# The instanton of the symmetric Eckart barrier and its low-temperature error

## Model and conventions

A particle of mass $m$ moves along one coordinate $x$ in the symmetric Eckart potential

$$V(x)=V_0\,\mathrm{sech}^2(x/a),$$

with barrier height $V_0>0$ and width parameter $a>0$. The motion is nonrelativistic and free of friction. The energy $E$ is measured from the asymptote $V(\pm\infty)=0$. Particles arrive from the left with a Boltzmann distribution at temperature $T$, and $\beta=1/(k_BT)$.

The rate constant $k$ is the transmitted flux divided by the number of particles per unit length on the reactant side. Let $P(E)$ be the transmission probability. Momenta between $p$ and $p+dp$ contribute $(p/m)\,P\,\sqrt{\beta/2\pi m}\;e^{-\beta p^2/2m}\,dp$ to $k$. With $dE=p\,dp/m$ this gives

$$k=\frac{\bar P}{\sqrt{2\pi m\beta}},\qquad \bar P=\beta\int_0^\infty P(E)\,e^{-\beta E}\,dE. \tag{1}$$

We call $\bar P$ the thermal transmission. A classical particle passes when $E>V_0$ and is reflected when $E<V_0$, so its thermal transmission is the Arrhenius factor $e^{-\beta V_0}$. The tunnelling factor is defined as $\kappa=\bar P\,e^{\beta V_0}$.

Instanton theory works with closed paths $x(\tau)$ in imaginary time $\tau$, with period $\beta\hbar$ and Euclidean action

$$S=\int_0^{\beta\hbar}\left[\tfrac12 m\dot x^2+V(x)\right]d\tau, \tag{2}$$

where the dot means $d/d\tau$. The instanton is the nonconstant path that makes $S$ stationary and crosses the barrier once in each direction per period.

## Problem 1. The periodic orbit

Find the nonconstant periodic solutions of the equation of motion that follows from Eq. (2), and give their period as a function of energy.

**Solution.** The Euler–Lagrange equation is $m\ddot x=V'(x)$, which is Newton's law in the inverted potential $-V$. The barrier has become a well in which the particle can oscillate. Multiplying by $\dot x$ and integrating once gives

$$\tfrac12 m\dot x^2=V(x)-E, \tag{3}$$

where the integration constant $E$ is the tunnelling energy. For $0<E<V_0$ the motion is confined between the turning points $\pm x_t$, with $\cosh(x_t/a)=\sqrt{V_0/E}$.

Substitute $y=\sinh(x/a)$. Then $V=V_0/(1+y^2)$ and $\dot y^2=(1+y^2)\,\dot x^2/a^2$, so Eq. (3) becomes

$$\dot y^2=\frac{2}{ma^2}\left(V_0-E-Ey^2\right).$$

This is the energy equation of a harmonic oscillator in $y$, with amplitude $\sqrt{V_0/E-1}$ and angular frequency $\Omega=\sqrt{2E/m}\,/a$. Placing the right turning point at $\tau=0$, we obtain

$$x(\tau)=a\,\mathrm{arsinh}\!\left[\sqrt{\frac{V_0}{E}-1}\;\cos\Omega\tau\right],\qquad \tau_p(E)=\frac{2\pi}{\Omega}=\pi a\sqrt{\frac{2m}{E}}. \tag{4}$$

The period $\tau_p$ increases without bound as the energy falls to zero.

## Problem 2. The abbreviated action

Evaluate the abbreviated action of one round trip,

$$W(E)=\oint m\dot x\,dx=2\int_{-x_t}^{x_t}\sqrt{2m\,[V(x)-E]}\;dx.$$

**Solution.** Differentiate with respect to $E$. The moving limits contribute nothing, because the integrand vanishes at the turning points. With Eq. (3),

$$\frac{dW}{dE}=-2\int_{-x_t}^{x_t}\frac{m\,dx}{\sqrt{2m(V-E)}}=-2\int_{-x_t}^{x_t}\frac{dx}{|\dot x|}=-\tau_p(E).$$

At $E=V_0$ the orbit shrinks to a point, so $W(V_0)=0$. Integrating the period of Eq. (4) from $E$ to $V_0$ gives

$$W(E)=2\pi a\sqrt{2m}\,\left(\sqrt{V_0}-\sqrt E\right). \tag{5}$$

Since $W$ counts the way out and the way back, the WKB transmission probability is $e^{-W/\hbar}$, with no further factor of 2 in the exponent.

## Problem 3. The instanton at a given temperature

Find the temperatures at which an instanton exists, and give its energy and its action.

**Solution.** The period must equal $\beta\hbar$. By Eq. (4) it decreases monotonically with $E$ and approaches its lower limit as $E\to V_0$. That limit defines the crossover value

$$\beta_c=\frac{1}{k_BT_c}=\frac{\pi a}{\hbar}\sqrt{\frac{2m}{V_0}}=\frac{2\pi}{\hbar\omega_b}. \tag{6}$$

Here $\omega_b=\sqrt{-V''(0)/m}=\sqrt{2V_0/(ma^2)}$ is the barrier frequency. An instanton exists for $T<T_c$. For $T>T_c$ every orbit of Eq. (4) takes longer than $\beta\hbar$.

Equations (4) and (6) give $\tau_p=\beta_c\hbar\sqrt{V_0/E}$. Setting this equal to $\beta\hbar$ yields the instanton energy

$$E=V_0\left(\frac{\beta_c}{\beta}\right)^2. \tag{7}$$

For the action, use Eq. (3) to write the integrand of Eq. (2) as $m\dot x^2+E$. The first term integrates to $W$ and the second to $\beta\hbar E$, so $S=W+\beta\hbar E$. At the energy of Eq. (7) the two parts are

$$\frac{W}{\hbar}=2\beta_cV_0\left(1-\frac{\beta_c}{\beta}\right),\qquad \beta E=\beta_cV_0\,\frac{\beta_c}{\beta}.$$

Their sum is

$$\boxed{\;\frac{S}{\hbar}=\beta_cV_0\left(2-\frac{\beta_c}{\beta}\right),\qquad \beta>\beta_c.\;} \tag{8}$$

From here on we use two dimensionless numbers, a barrier parameter and a reduced temperature:

$$\alpha=\beta_cV_0=\frac{\pi a\sqrt{2mV_0}}{\hbar},\qquad u=\frac{\beta_c}{\beta}=\frac{T}{T_c}.$$

In these terms $E=V_0u^2$, $S/\hbar=\alpha(2-u)$ and $\beta V_0=\alpha/u$. The classical exponent exceeds the instanton exponent by

$$\beta V_0-\frac{S}{\hbar}=\frac{\alpha(1-u)^2}{u}.$$

This difference has a double zero at $u=1$, so the two exponents join at $T_c$ with equal value and equal slope. As $T\to0$ the classical exponent diverges, whereas $S/\hbar$ tends to the finite value $2\alpha$.

## Problem 4. The instanton rate

In one dimension, define the instanton rate by two steps: replace $P(E)$ in Eq. (1) by $e^{-W(E)/\hbar}$, and evaluate the integral by Laplace's method, with a Gaussian that extends over the whole real axis. Find the thermal transmission and the apparent activation energy $E_a=-d\ln k/d\beta$.

**Solution.** With $\varepsilon=E/V_0$ the integrand is $e^{-\Phi}$, where

$$\Phi(\varepsilon)=2\alpha\left(1-\sqrt\varepsilon\right)+\frac{\alpha}{u}\,\varepsilon .$$

The condition $\Phi'=-\alpha/\sqrt\varepsilon+\alpha/u=0$ gives $\varepsilon=u^2$, which is Eq. (7). The instanton energy is therefore the energy at which the product of tunnelling probability and Boltzmann factor peaks. At this point

$$\Phi=\alpha(2-u)=\frac S\hbar,\qquad \Phi''=\frac{\alpha}{2u^3}.$$

The Gaussian has the standard deviation $\sigma=\sqrt{2u^3/\alpha}$ in $\varepsilon$. Its integral supplies a factor $\sqrt{2\pi}\,\sigma$, and $\beta\,dE=(\alpha/u)\,d\varepsilon$ supplies a factor $\alpha/u$. Hence

$$\bar P_{\rm inst}=2\sqrt{\pi\alpha u}\;e^{-\alpha(2-u)},\qquad \kappa_{\rm inst}=2\sqrt{\pi\alpha u}\;e^{\alpha(1-u)^2/u}. \tag{9}$$

Laplace's method presupposes that the peak lies many standard deviations inside the interval $0<\varepsilon<1$. At the upper end this means $1-u^2\gg\sigma$. At the lower end it means $\sigma/u^2=\sqrt{2/(\alpha u)}\ll1$, a condition that is lost on cooling at fixed $\alpha$.

By Eqs. (1) and (9), $k_{\rm inst}$ is proportional to $\beta^{-1}e^{-S/\hbar}$. Equation (8) gives $d(S/\hbar)/d\beta=E$, so

$$E_a=V_0\left(\frac{T}{T_c}\right)^2+k_BT. \tag{10}$$

Below $T_c$ the slope of an Arrhenius plot of $k_{\rm inst}$ thus measures the tunnelling energy plus $k_BT$, and the plot flattens on cooling.

## Problem 5. The quantum transmission

Solve the Schrödinger equation for the same barrier and find $P(E)$. Take $\alpha>\pi/2$, so that

$$\delta=\sqrt{\alpha^2-\pi^2/4}$$

is real and positive.

**Solution.** Put $z=x/a$, $q=\sqrt{E/V_0}$ and $\nu=a\sqrt{2mE}/\hbar=\alpha q/\pi$. The Schrödinger equation reads

$$\frac{d^2\psi}{dz^2}+\left(\nu^2-\frac{\alpha^2}{\pi^2}\,\mathrm{sech}^2z\right)\psi=0.$$

The substitution $\psi=(\cosh z)^{i\nu}f(w)$ with $w=(1-\tanh z)/2$ turns it into

$$w(1-w)f''+(1-i\nu)(1-2w)f'-\left(\frac{\alpha^2}{\pi^2}-i\nu-\nu^2\right)f=0.$$

This is the hypergeometric equation. Its solution regular at $w=0$ is

$$f={}_2F_1(A_+,A_-;1-i\nu;w),\qquad A_\pm=\tfrac12-i\nu\pm i\delta/\pi .$$

For $z\to+\infty$ we have $w\to0$ and $f\to1$, so $\psi\to2^{-i\nu}e^{i\nu z}$ is a purely transmitted wave. For $z\to-\infty$ we have $1-w\simeq e^{2z}$. Gauss's connection formula then splits $f$ into a constant, which gives the reflected wave, and a term proportional to $(1-w)^{i\nu}$, which gives the incident wave

$$2^{-i\nu}\,\frac{\Gamma(1-i\nu)\,\Gamma(-i\nu)}{\Gamma(A_+)\,\Gamma(A_-)}\;e^{i\nu z}.$$

The wave number is the same on both sides, so $P$ is the inverse squared modulus of this ratio of gamma functions. For real $s$,

$$|\Gamma(\tfrac12+is)|^2=\frac{\pi}{\cosh\pi s},\qquad |\Gamma(1-is)\,\Gamma(-is)|^2=\frac{\pi^2}{\sinh^2\pi s}.$$

Together with $\cosh(\alpha q+\delta)\cosh(\alpha q-\delta)=\sinh^2\alpha q+\cosh^2\delta$, these give

$$P(E)=\frac{\sinh^2\alpha q}{\sinh^2\alpha q+\cosh^2\delta}. \tag{11}$$

We write $\bar P_{\rm qm}$ for the thermal transmission obtained by inserting Eq. (11) into Eq. (1). It is the reference for the instanton result.

## Problem 6. The low-temperature error

Find a closed expression for the ratio $R=k_{\rm inst}/k_{\rm qm}=\bar P_{\rm inst}/\bar P_{\rm qm}$ at low temperature, with upper and lower bounds. Then examine a large barrier parameter at fixed $u$, and $T\to0$ at fixed $\alpha$.

**Solution.** Write Eq. (11) as $P=P_0/(1+P_0)$, with $P_0=\sinh^2(\alpha q)/\cosh^2\delta$. Since $P_0\ge0$,

$$P_0-P_0^2\le P\le P_0 .$$

With $b=\beta V_0=\alpha/u$, the thermal average of Eq. (1) takes the form $\langle g\rangle=\int_0^\infty g\;2bq\,e^{-bq^2}dq$. Both bounds can be averaged with one integral. Integrating by parts and completing the square in the exponent gives

$$J(c)=\langle\sinh^2cq\rangle=c\int_0^\infty e^{-bq^2}\sinh 2cq\;dq=\frac c2\sqrt{\frac\pi b}\;e^{c^2/b}\,\mathrm{erf}\frac{c}{\sqrt b}.$$

For $c=\alpha$ we have $c^2/b=\alpha u$, so the upper bound on $\bar P_{\rm qm}$ is

$$\langle P_0\rangle=\frac{\sqrt{\pi\alpha u}\;e^{\alpha u}\,\mathrm{erf}\sqrt{\alpha u}}{2\cosh^2\delta}. \tag{12}$$

Divide Eq. (9) by Eq. (12). The factor $\sqrt{\alpha u}\,e^{\alpha u}$ cancels, leaving

$$\boxed{\;R_0=\frac{\bar P_{\rm inst}}{\langle P_0\rangle}=\frac{C}{\mathrm{erf}\sqrt{\alpha u}},\qquad C=4e^{-2\alpha}\cosh^2\delta.\;} \tag{13}$$

For the lower bound, the identity $\sinh^4s=\tfrac14\sinh^22s-\sinh^2s$ gives $\langle P_0^2\rangle=[J(2\alpha)/4-J(\alpha)]/\cosh^4\delta$. Therefore

$$\frac{\langle P_0^2\rangle}{\langle P_0\rangle}=\frac{1}{\cosh^2\delta}\left[e^{3\alpha u}\,\frac{\mathrm{erf}\,(2\sqrt{\alpha u})}{2\,\mathrm{erf}\sqrt{\alpha u}}-1\right]\le\eta,\qquad \eta=\frac{e^{3\alpha u}-1}{\cosh^2\delta}.$$

The inequality holds because the error function is concave for positive argument and vanishes at zero, so that $\mathrm{erf}\,2s\le2\,\mathrm{erf}\,s$. It follows that $(1-\eta)\langle P_0\rangle\le\bar P_{\rm qm}\le\langle P_0\rangle$, and for $\eta<1$

$$R_0\le R\le\frac{R_0}{1-\eta}. \tag{14}$$

**Large barrier parameter.** Fix $u<2/3$ and let $\alpha$ grow. Then $\eta<4e^{3\alpha u-2\delta}$ vanishes exponentially, because $\delta/\alpha\to1$. The error function approaches 1 exponentially as well. The ratio $R$ thus settles on the temperature-independent plateau $C$. Using $\alpha-\delta=\pi^2/[4(\alpha+\delta)]$, we find

$$\ln C=-\frac{\pi^2}{2(\alpha+\delta)}+2\ln\left(1+e^{-2\delta}\right)=-\frac{\pi^2}{4\alpha}+O(\alpha^{-3}). \tag{15}$$

On the plateau the instanton rate is too low, by the fraction $\pi^2/(4\alpha)$ to leading order in $1/\alpha$.

**Zero-temperature limit.** The argument of the error function defines a second temperature scale:

$$\alpha u=\frac{T}{T_w},\qquad T_w=\frac{T_c}{\alpha}=\frac{\hbar^2}{2\pi^2ma^2k_B}.$$

This scale depends on the mass and the width and is independent of the barrier height. As $T\to0$ at fixed $\alpha$, the bound $\eta$ vanishes and $\mathrm{erf}\,s\simeq2s/\sqrt\pi$, so

$$R\simeq\frac C2\sqrt{\frac{\pi T_w}{T}}. \tag{16}$$

The instanton rate now exceeds the quantum rate by a factor that diverges as $T^{-1/2}$. The two rates part because Eq. (11) vanishes linearly in $E$ at threshold, which makes $\bar P_{\rm qm}$ proportional to $T$, whereas Eq. (9) is proportional to $\sqrt T$ in this limit.

## Problem 7. The H + H₂ Eckart model

Model the exchange reaction H + H₂ → H₂ + H in a hydrogen process gas by one coordinate with an Eckart barrier of height $V_0$ = 0.425 eV. Take an assumed width parameter $a$ = 0.04 nm. Assume that the moving mass is the reduced mass of atom and molecule, $m=2m_{\rm H}/3$, with $m_{\rm H}$ = 1.008 amu. All results below belong to this one-dimensional model.

(a) Find $\alpha$, $T_c$, $T_w$ and $C$.

(b) Describe the instanton at 150 K.

(c) Compare the instanton and quantum rates from 300 K down to 10 K.

**Solution.** (a) The mass is $m$ = 0.672 amu, and the barrier frequency corresponds to $\hbar\omega_b$ = 0.182 eV. Equation (6) gives $T_c$ = 336 K. The barrier parameter is $\alpha$ = 14.69, which exceeds $\pi/2$ as Problem 5 requires, and $\delta$ = 14.61. The second temperature scale is $T_w$ = 22.9 K.

Equation (13) gives the plateau $C$ = 0.845. This is a deficit of 15.5 %, against 16.8 % from the leading term $\pi^2/(4\alpha)$.

(b) At 150 K the reduced temperature is $u$ = 0.447. By Eq. (7) the particle tunnels at $E$ = 0.0848 eV, between turning points at $x_t$ = 0.0578 nm on either side of the barrier top. The action of Eq. (8) is $S/\hbar$ = 22.8, made up of $W/\hbar$ = 16.3 and $\beta E$ = 6.56. The classical exponent is $\beta V_0$ = 32.9.

Equation (9) gives the tunnelling factor $\kappa_{\rm inst}$ = 2.13 × 10⁵. By Eq. (10) the apparent activation energy is 0.0978 eV, less than a quarter of the barrier height. Reading the barrier height from the Arrhenius slope at this temperature would therefore underestimate it by more than a factor of 4.

(c) All temperatures in the table lie below $T_c$. The instanton column comes from Eq. (9), the quantum column from numerical integration of Eq. (1) with Eq. (11), and $R_0$ from Eq. (13).

| $T$ (K) | $\bar P_{\rm inst}$ | $\bar P_{\rm qm}$ | $R$ | $R_0$ | $\eta$ |
|---|---|---|---|---|---|
| 300 | 1.12 × 10⁻⁶ | 8.55 × 10⁻⁷ | 1.31 | 0.845 | 1.04 × 10⁵ |
| 250 | 1.15 × 10⁻⁷ | 1.23 × 10⁻⁷ | 0.938 | 0.845 | 147 |
| 200 | 1.15 × 10⁻⁸ | 1.35 × 10⁻⁸ | 0.852 | 0.845 | 0.207 |
| 150 | 1.12 × 10⁻⁹ | 1.32 × 10⁻⁹ | 0.845 | 0.845 | 2.93 × 10⁻⁴ |
| 100 | 1.03 × 10⁻¹⁰ | 1.21 × 10⁻¹⁰ | 0.848 | 0.848 | 4.13 × 10⁻⁷ |
| 50 | 8.14 × 10⁻¹² | 9.28 × 10⁻¹² | 0.877 | 0.877 | 5.83 × 10⁻¹⁰ |
| 10 | 6.32 × 10⁻¹³ | 4.87 × 10⁻¹³ | 1.30 | 1.30 | 2.24 × 10⁻¹² |

**Near the crossover.** At 300 K and 250 K we have $\eta>1$, so Eq. (14) supplies no upper bound, and the computed $R$ lies above $R_0$. At 300 K the peak of the Gaussian lies 0.65 standard deviations below the barrier top, which violates the premise $1-u^2\gg\sigma$ of Problem 4. The instanton rate is too high there by 31 %.

**On the plateau.** At 200 K, 150 K and 100 K the ratio $R$ lies within 2 % of $C$, while the thermal transmission itself falls by more than two orders of magnitude. At 150 K the instanton rate is too low by 15.5 %, whereas the classical rate is too low by a factor of 2.52 × 10⁵.

**Below the plateau.** On further cooling the error function in Eq. (13) drops and $R_0$ rises. It passes through 1 where $\mathrm{erf}\sqrt{T/T_w}=C$, at 23.1 K, because the two factors of Eq. (13) cancel there. At 10 K the instanton rate of the model is too high by 30 %, and as $T\to0$ the ratio diverges according to Eq. (16).

Over what range of temperature does the instanton rate keep a constant error? The plot shows $R$ and $R_0$ against $T$ up to just below $T_c$ = 336 K, for the model barrier with $\alpha$ = 14.69. The ratio stays near the plateau $C$ = 0.845 from about 100 K to 200 K; on the cold side it rises together with $R_0$ and passes through 1 close to $T_w$, while on the warm side it leaves $R_0$ and climbs above 1 as the crossover is approached.

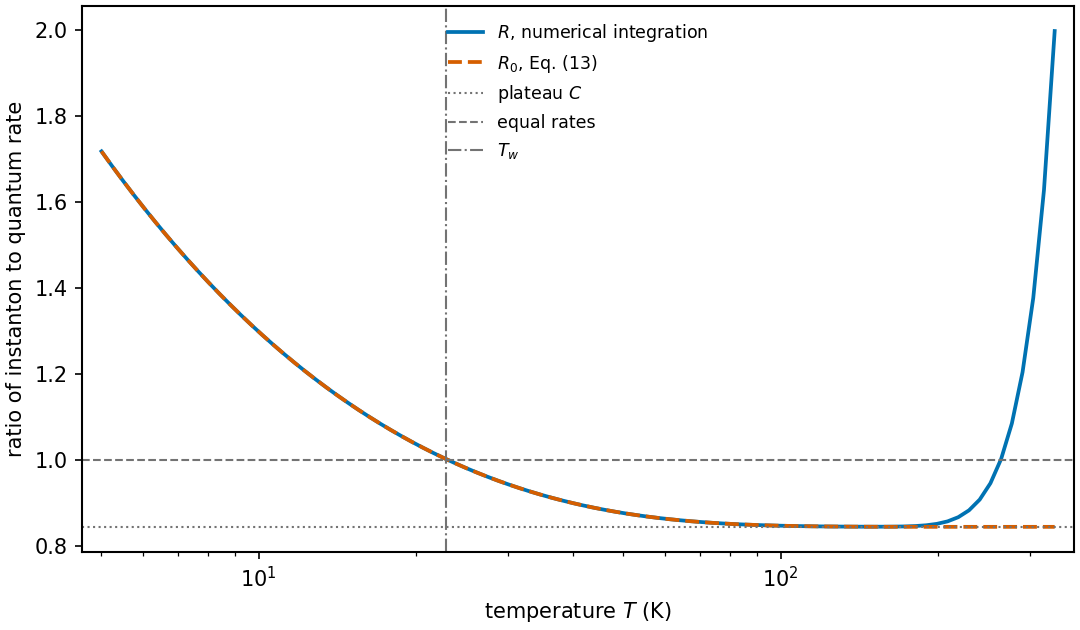

